# When is the simple current law good enough?

Electrons driven through an insulating film repel one another, and their own charge limits the current. With constant mobility and drift alone, a trap-free film with unlimited electron supply carries the current density $J_0$. The model calculations below, for 300 K, add further effects: hopping that speeds up in strong fields, diffusion from an electron-rich contact, and traps already filled with electrons. Panel (c) adds them one at a time.

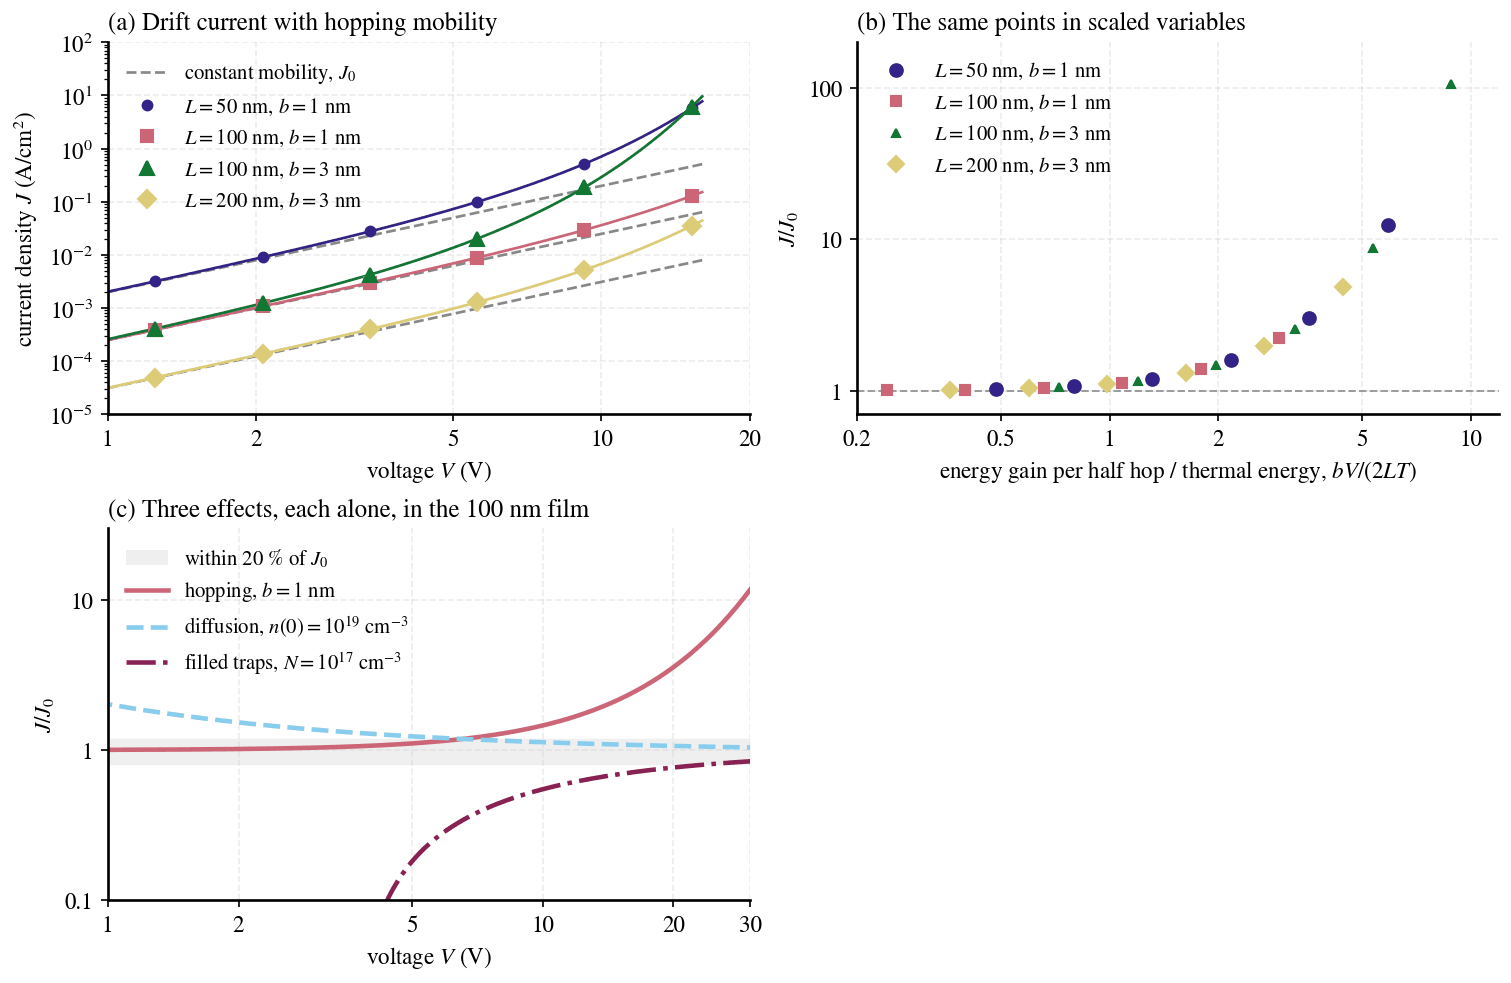

## Exercise

Call an effect small if it alone changes $J_0$ by less than 20 %.

1. In panel (c), at which voltages are hopping and diffusion both small?
2. Is there a drawn voltage at which all three effects are small?
3. Another film has thickness $L=200$ nm and hop length $b=3$ nm. Use panels (b) and (c) to find the voltage up to which hopping stays small.

## Solution

**1.** The dashed curve enters the grey band from above at about 6 V. The salmon curve leaves it at about 7 V. Both effects are small only in this narrow window. Diffusion matters more below it, hopping above it.

**2.** No. In that window the dash-dotted curve lies far below the band: trapped electrons repel the mobile ones but carry no current. It enters the band only near 24 V, where hopping already multiplies the current by about 5. At the right edge, hopping is by far the largest effect, while diffusion adds only a few per cent.

**3.** In panel (b), all four sets of points follow one curve. At fixed temperature, the hopping correction therefore depends only on $bV/L$, the mean energy gained per hop. The limit from panel (c), about 7 V, belongs to $L/b=100$. The new film has $L/b=200/3\approx67$, so

$$V\approx 7\ \text{V}\times\frac{67}{100}\approx 4.7\ \text{V}.$$

The film is twice as thick, yet its limit is lower, because the hops are three times as long. Check this in panel (a): find where the yellow curve begins to part from its dashed line, and compare with the salmon one.